# Response of the column-size limit in a junction array

**Question.** A model array multiplies bits using tunnel junctions with resistance ratio $T=(R_{AP}-R_P)/R_P$ equal to 3 and a relative conductance spread $s$ of 2 percent. How does the number of junctions I can sum in one column respond when I change one condition?

## Baseline

An input bit 1 activates its junction at a fixed read voltage. A weight bit 1 is stored as the parallel state (P), a 0 as the antiparallel state (AP). Among $N$ active junctions, the number $k$ in state P is then the sum of the bit products.

I assume ohmic junctions, ideal wires, noiseless sensing and known $N$. The conductances are independent Gaussians with means $G_P=1/R_P$ or $G_{AP}=G_P/(1+T)$ and standard deviations $s$ times the mean. Means and variances add, so the column conductance has

$$\mu_k=NG_{AP}+k\,\Delta G,\qquad \Delta G=G_P\frac{T}{1+T},$$

$$\sigma_k^2=s^2G_P^2\left[k+\frac{N-k}{(1+T)^2}\right].$$

For $T>0$ the variance is largest in the all-parallel case, $\sigma_N=sG_P\sqrt N$. I place thresholds midway between adjacent counts and demand $z\sigma_N\le\Delta G/2$, which gives

$$N\le N_*=\frac{1}{4z^2s^2}\left(\frac{T}{1+T}\right)^2.$$

Each count is then misread with probability at most $\operatorname{erfc}(z/\sqrt2)$. For an assumed margin $z$ of 3, this bound is 0.00270 and $N_*$ is 39.06.

## Predictions by reasoning

1. **I double $T$.** The all-parallel scatter is unchanged while the step widens, so the limit rises. The step cannot exceed $G_P$, so the gain stays below $(1+1/T)^2$, a factor of 1.78.

2. **I halve $s$.** Scatter grows as $s\sqrt N$, so four times as many junctions fit.

3. **I raise $z$ to 4.** The allowed scatter shrinks as $1/z$, so the limit is multiplied by 0.562. The error bound drops to 6.33 × 10⁻⁵.

4. **I double both resistances.** Step and scatter halve together, so nothing changes.

5. **I correlate every pair of junctions**, with an assumed coefficient $\rho$ of 0.01. Deviations cancel less, so the limit falls. The $N(N-1)$ covariance terms multiply the all-parallel variance by $1+(N-1)\rho$. This factor is smaller in a shortened column, so evaluating it at the old limit overstates the loss: the ratio of new to old limit lies between 0.724 and 1.

## Calculation

Changes 1 to 4 follow from the formula for $N_*$. For change 5, with mean conductances $\bar G_i$, the variance is

$$s^2\Big[(1-\rho)\sum_i\bar G_i^2+\rho\Big(\sum_i\bar G_i\Big)^2\Big].$$

Both sums grow with $k$, so all-parallel remains the worst case. The margin condition becomes $N[1+(N-1)\rho]\le N_*$, with positive root

$$N_\rho=\frac{\sqrt{(1-\rho)^2+4\rho N_*}-(1-\rho)}{2\rho}.$$

| Change | Limit | Ratio to baseline | Largest whole $N$ |
|---|---|---|---|
| None | 39.06 | 1 | 39 |
| $T$ doubled | 51.02 | 1.31 | 51 |
| $s$ halved | 156.25 | 4 | 156 |
| $z$ raised to 4 | 21.97 | 0.562 | 21 |
| Resistances doubled | 39.06 | 1 | 39 |
| Pairs correlated | 30.23 | 0.774 | 30 |

All five predictions hold. At the original spread, letting $T\to\infty$ raises the limit to $1/(4z^2s^2)$, or 69.44. I reach the same value at the original $T$ by reducing the spread to $sT/(1+T)$, or 1.50 percent. Halving the spread therefore gains more in this array than any increase of $T$.

The column-size limit is plotted against $T$ on logarithmic axes for the baseline ($s$ of 2 percent, $z$ of 3, independent junctions) and for three single changes: $s$ halved, $z$ raised to 4, and pairs correlated with $\rho$ of 0.01. Every curve flattens at large $T$, because the step cannot exceed $G_P$. The baseline only approaches 69.44, whereas the curve for the halved spread passes that value at $T=1$ and reaches 156.25 at the original $T$ of 3.

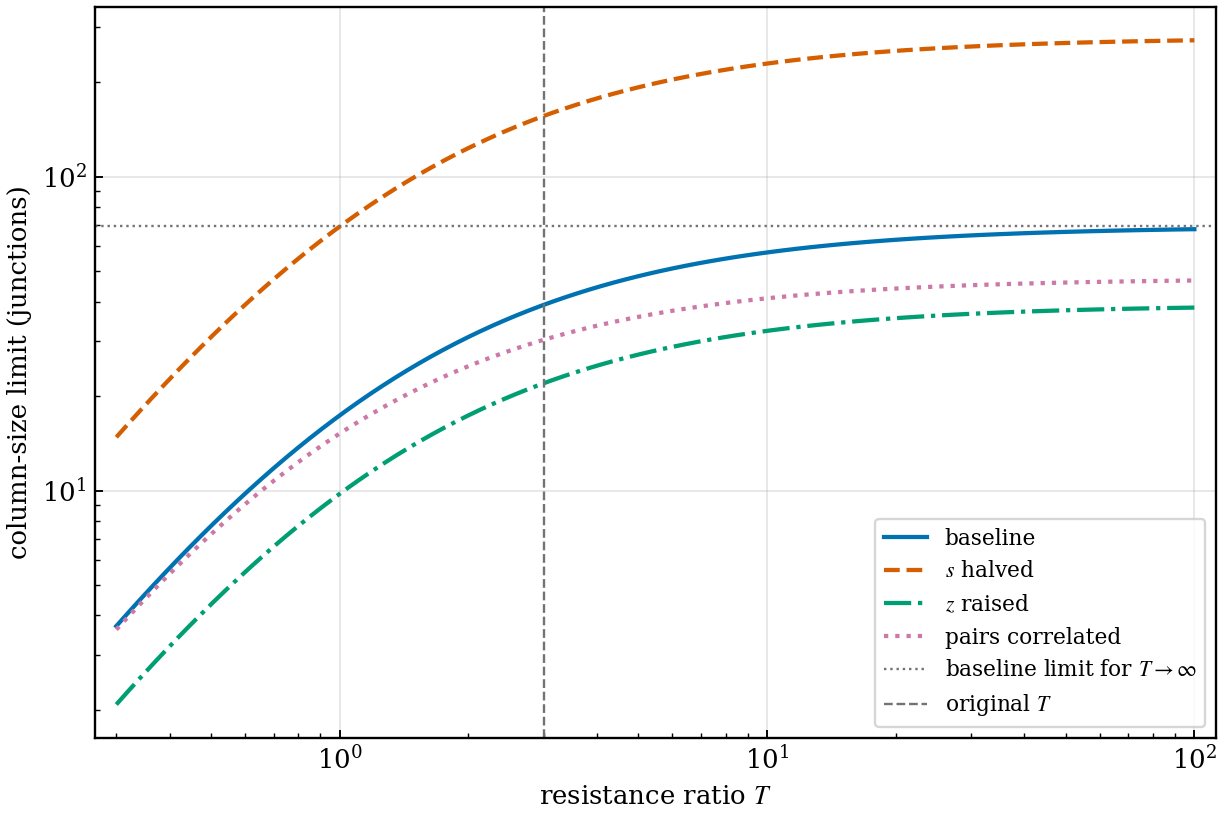

